# Free volume, the Vogel-Tammann-Fulcher law and its WLF form

**Student:** I plotted $\ln\kappa$ against $1/T$ for a model electrolyte and got a curve. Why not fit a straight line and call its slope the activation energy?

**Lecturer:** Because a free-volume model gives a different function of temperature, and we can derive it. Here $\kappa$ is the ionic conductivity and $T$ the absolute temperature. The target is

$$\kappa = A\,T^{-1/2}\exp\!\left(-\frac{B}{T-T_0}\right),\qquad T>T_0 ,$$

with $A$, $B$ and $T_0$ independent of temperature. The premises are these.

1. The liquid is divided into cells, each with a free volume $v\ge 0$. Free volume moves between cells at no cost in energy, and its distribution is the one of largest entropy at a given mean.
2. An ion jumps when its cell holds at least a critical free volume $v^*$, the same for cations and anions.
3. Successive jumps are uncorrelated and isotropic, and ions attempt them at their thermal speed.
4. The free volume per cell vanishes at $T_0$ and grows linearly above it.
5. The salt concentration, the jump lengths and the correlation between ions do not change with temperature.

## The chance of a large enough void

**Student:** Premise 1 fixes a mean. Why should that produce an exponential?

**Lecturer:** Let $v_f$ be the total free volume divided by the number of cells. Neighbouring cells share some of it, so the sum of the individual $v$ counts some volume twice. A constant overlap factor $\gamma$, with $0<\gamma\le 1$, corrects this:

$$\int_0^\infty q(v)\,dv=1,\qquad \gamma\int_0^\infty v\,q(v)\,dv=v_f . \tag{1}$$

Here $q$ is any allowed probability density. Its entropy, in units of $k_B$ per cell, is $S[q]=-\int q\ln(q\,v_s)\,dv$, where $v_s$ is a fixed unit of volume. My candidate for the maximum is

$$p(v)=\frac{\gamma}{v_f}\,e^{-\gamma v/v_f}. \tag{2}$$

It satisfies both conditions in (1), since its mean is $v_f/\gamma$.

**Student:** That shows it is allowed. It doesn't show that it wins.

**Lecturer:** Take any competitor $q$. Because $\ln p$ is linear in $v$, its average depends on the two constraints alone:

$$-\int q\ln(p\,v_s)\,dv=-\ln\frac{\gamma v_s}{v_f}+\frac{\gamma}{v_f}\int v\,q\,dv=-\ln\frac{\gamma v_s}{v_f}+1=S[p].$$

Subtract this from $S[q]$ and use $\ln x\le x-1$ where $q>0$:

$$S[q]-S[p]=\int q\ln\frac{p}{q}\,dv\le\int_{q>0}(p-q)\,dv\le 0 .$$

So no competitor has a larger entropy. The probability that a cell holds at least $v^*$ is then

$$P=\int_{v^*}^{\infty}p(v)\,dv=\exp\!\left(-\frac{\gamma v^*}{v_f}\right). \tag{3}$$

This is the Cohen-Turnbull probability.

## From voids to diffusion

**Student:** A probability has no units. How does it become a diffusion coefficient?

**Lecturer:** Through the rate of successful jumps. Let ion species $i$ have mass $m_i$ and jump length $a_i$. For a classical Maxwell distribution the mean speed is

$$u_i=\sqrt{\frac{8k_BT}{\pi m_i}} .$$

Premise 3 sets the attempt rate to $u_i/a_i$. A fraction $P$ of the attempts finds a void, so the jump rate is $\nu_i=Pu_i/a_i$.

After a time $t$ there have been on average $\nu_i t$ jumps. The cross terms in the squared displacement average to zero, because the jumps are uncorrelated and isotropic. The mean squared displacement is therefore $\nu_i t\,a_i^2$. In three dimensions it also equals $6D_it$, so

$$D_i=\frac{\nu_i a_i^2}{6}=\frac{a_i}{6}\sqrt{\frac{8k_BT}{\pi m_i}}\;P . \tag{4}$$

**Student:** So the prefactor rises as $T^{1/2}$. Your target has $T^{-1/2}$. Did you lose a sign?

**Lecturer:** No, we still have to convert diffusion into conductivity. For a weak field $\mathcal E$, the Einstein relation gives an ion of charge $z_ie$ the drift velocity $z_ie\mathcal E D_i/(k_BT)$. Take a fully dissociated salt with one cation and one anion per formula unit, $z_i=\pm1$, and let $n$ be the number of formula units per volume. Each species contributes $z_ie\,n$ times its drift velocity to the current density. The charge appears squared, so both contributions are positive.

**Student:** In a concentrated solution the ions don't drift independently.

**Lecturer:** That is why I include a factor $h$, defined as the ratio of the conductivity to the Nernst-Einstein sum for independent ions:

$$\kappa=h\,\frac{ne^2}{k_BT}\,(D_++D_-). \tag{5}$$

Premise 5 makes $h$ constant. Insert (4) into (5). The factor $T^{1/2}$ from the speed meets $T^{-1}$ from the Einstein relation:

$$\kappa=A\,T^{-1/2}P,\qquad A=\frac{h\,n e^2}{6k_B}\left(a_+\sqrt{\frac{8k_B}{\pi m_+}}+a_-\sqrt{\frac{8k_B}{\pi m_-}}\right). \tag{6}$$

**Student:** And if the anion needed a larger void than the cation?

**Lecturer:** Then each term in (6) would carry its own exponential, and their sum would not reduce to a single one. Premise 2 lets us take $P$ outside the bracket.

## Where the shifted temperature enters

**Student:** So far $T_0$ hasn't appeared.

**Lecturer:** It enters through $v_f$. Let $v_0$ be the volume per cell at $T_0$, where there is no free volume. Let all expansion above $T_0$ become free volume at the constant rate $\alpha v_0$:

$$v_f=\alpha v_0\,(T-T_0). \tag{7}$$

Put (7) into (3):

$$P=\exp\!\left(-\frac{B}{T-T_0}\right),\qquad B=\frac{\gamma v^*}{\alpha v_0}. \tag{8}$$

Since $\alpha$ is an inverse temperature, $B$ is a temperature. Equations (6) and (8) together are the Vogel-Tammann-Fulcher law we wanted.

**Student:** You let the liquid expand, yet you kept $n$ fixed. Isn't that cheating?

**Lecturer:** It defines the comparison: each solution is prepared to the same $n$ at its own temperature, and the free-volume parameters are taken to be the same for all of them. In a closed sample, $n$ would instead vary as $1/[1+\alpha(T-T_0)]$, and that factor would multiply $\kappa$. We stay with fixed $n$.

## The WLF form

**Student:** Another group reports WLF constants $C_1$ and $C_2$. Is that a competing law?

**Lecturer:** Let's compare the conductivity with its value at a reference temperature $T_r>T_0$. The constant $A$ cancels:

$$\ln\frac{\kappa(T)}{\kappa(T_r)}=-\frac12\ln\frac{T}{T_r}-\frac{B}{T-T_0}+\frac{B}{T_r-T_0}. \tag{9}$$

Bring the last two terms to a common denominator:

$$-\frac{B}{T-T_0}+\frac{B}{T_r-T_0}=\frac{B\,(T-T_r)}{(T_r-T_0)(T-T_0)} .$$

Now write $T-T_0=(T_r-T_0)+(T-T_r)$ and divide by $\ln 10$ to pass to decimal logarithms. If the factor $(T/T_r)^{-1/2}$ is replaced by 1, equation (9) becomes

$$\log_{10}\frac{\kappa(T)}{\kappa(T_r)}=\frac{C_1(T-T_r)}{C_2+T-T_r},\qquad C_1=\frac{B}{(\ln 10)(T_r-T_0)},\quad C_2=T_r-T_0 . \tag{10}$$

This is the Williams-Landel-Ferry form. Written for the shift factor $a_T=\kappa(T_r)/\kappa(T)$, the right-hand side has a minus sign.

**Student:** You dropped a factor. What does that cost?

**Lecturer:** Equation (9) answers that. The ratio predicted by (10), divided by the full ratio, is $(T/T_r)^{1/2}$. The WLF form is thus too low below $T_r$ and too high above it. If you plot $\kappa T^{1/2}$ instead of $\kappa$, the factor cancels and (10) holds for that product without any neglect.

**Student:** But if I choose another $T_r$, both constants change. How can they describe the same liquid?

**Lecturer:** Two combinations stay fixed:

$$T_r-C_2=T_0,\qquad C_1C_2\ln 10=B .$$

They also take you back from the WLF constants to $B$ and $T_0$.

## What the slope means

**Student:** Then surely the activation energy is $RB$, because $B$ sits where $E/R$ sits in an Arrhenius law.

**Lecturer:** Test that with the definition of the apparent molar activation energy, in which $R$ is the gas constant:

$$E(T)=-R\,\frac{d\ln\kappa}{d(1/T)}=RT^2\,\frac{d\ln\kappa}{dT} .$$

The second form follows from $d(1/T)=-dT/T^2$. Differentiating $\ln\kappa=\text{const}-\tfrac12\ln T-B/(T-T_0)$ gives

$$E(T)=\frac{RB\,T^2}{(T-T_0)^2}-\frac{RT}{2}. \tag{11}$$

The first term, call it $E_0(T)$, is the result when the temperature dependence of the prefactor is neglected. It is also the full result for $\kappa T^{1/2}$. For $T_0>0$ the ratio $T/(T-T_0)$ exceeds 1, so $E_0$ is larger than $RB$. It grows without bound as $T$ falls towards $T_0$.

**Student:** How do I know the second term is small?

**Lecturer:** Divide it by the first:

$$\delta(T)=\frac{(T-T_0)^2}{2BT},\qquad \frac{d\delta}{dT}=\frac{(T-T_0)(T+T_0)}{2BT^2}>0 . \tag{12}$$

The share $\delta$ rises with temperature, so it is enough to check the hot end of your range.

**Student:** And my straight line through two end points?

**Lecturer:** For $\kappa T^{1/2}$ at temperatures $T_1<T_2$, the two-point slope gives

$$E_{12}=R\,\frac{\dfrac{B}{T_1-T_0}-\dfrac{B}{T_2-T_0}}{\dfrac1{T_1}-\dfrac1{T_2}}=\frac{RB\,T_1T_2}{(T_1-T_0)(T_2-T_0)}=\sqrt{E_0(T_1)\,E_0(T_2)} . \tag{13}$$

You would report the geometric mean of the two local values.

## One numerical illustration

**Student:** Let's put numbers in, for LiPF$_6$ in propylene carbonate from 230 to 330 K.

**Lecturer:** We'll use a model electrolyte of that kind, so the results belong to the model. Its assumed parameters are $\gamma=$ 0.75, $v^*/v_0=$ 0.8, $\alpha=$ 0.001 K$^{-1}$ and $T_0=$ 170 K. I choose $T_r=$ 280 K as the reference.

Equation (8) gives $B=$ 600 K. From (10), $C_1=$ 2.37 and $C_2=$ 110 K. The table uses (9) for the full conductivity ratio, (10) for its WLF form, and (11) for the energies.

| $T$ (K) | $\kappa/\kappa(T_r)$, full | $\kappa/\kappa(T_r)$, WLF | $E_0$ (kJ/mol) | $E$ (kJ/mol) |
|---|---|---|---|---|
| 230 | 0.0117 | 0.0106 | 73.3 | 72.3 |
| 280 | 1 | 1 | 32.3 | 31.2 |
| 330 | 5.07 | 5.50 | 21.2 | 19.8 |

**Student:** The two ratio columns don't agree. Can I still use WLF?

**Lecturer:** At both ends the WLF ratio is within a tenth of the full one, with the signs we predicted: low when cold, high when hot. If that error matters, apply WLF to $\kappa T^{1/2}$. For the activation energy, (12) gives a prefactor share of 6.46 percent at the hot end, which is its largest value in this range.

**Student:** And my single Arrhenius slope?

**Lecturer:** Equation (13) gives $E_{12}=$ 39.4 kJ/mol for $\kappa T^{1/2}$, while the local value at $T_r$ is 32.3 kJ/mol. Between the cold and hot ends, $E_0$ falls by a factor of 3.45. In contrast, $RB$ is 4.99 kJ/mol, below every local value in the table. A quoted activation energy for this model therefore needs its temperature beside it, whereas the pair $B$, $T_0$ describes the exponential factor over the whole range.

The local activation energy falls steeply on the cold side and more gently on the hot side, so the single value $E_{12}$ matches $E_0$ at only one temperature, and $RB$ lies below both curves throughout. The curves are $E_0(T)$ and $E(T)$ from (11) between 230 and 330 K, with $B=$ 600 K and $T_0=$ 170 K held fixed; the horizontal lines mark $E_{12}$ and $RB$.

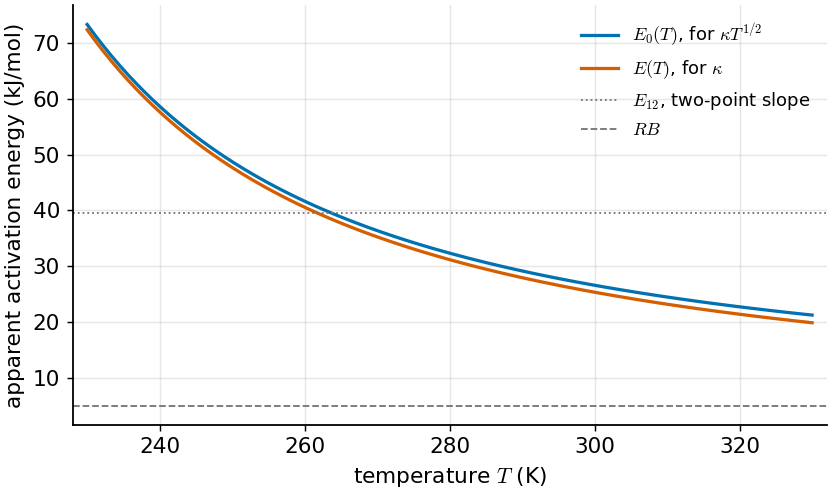

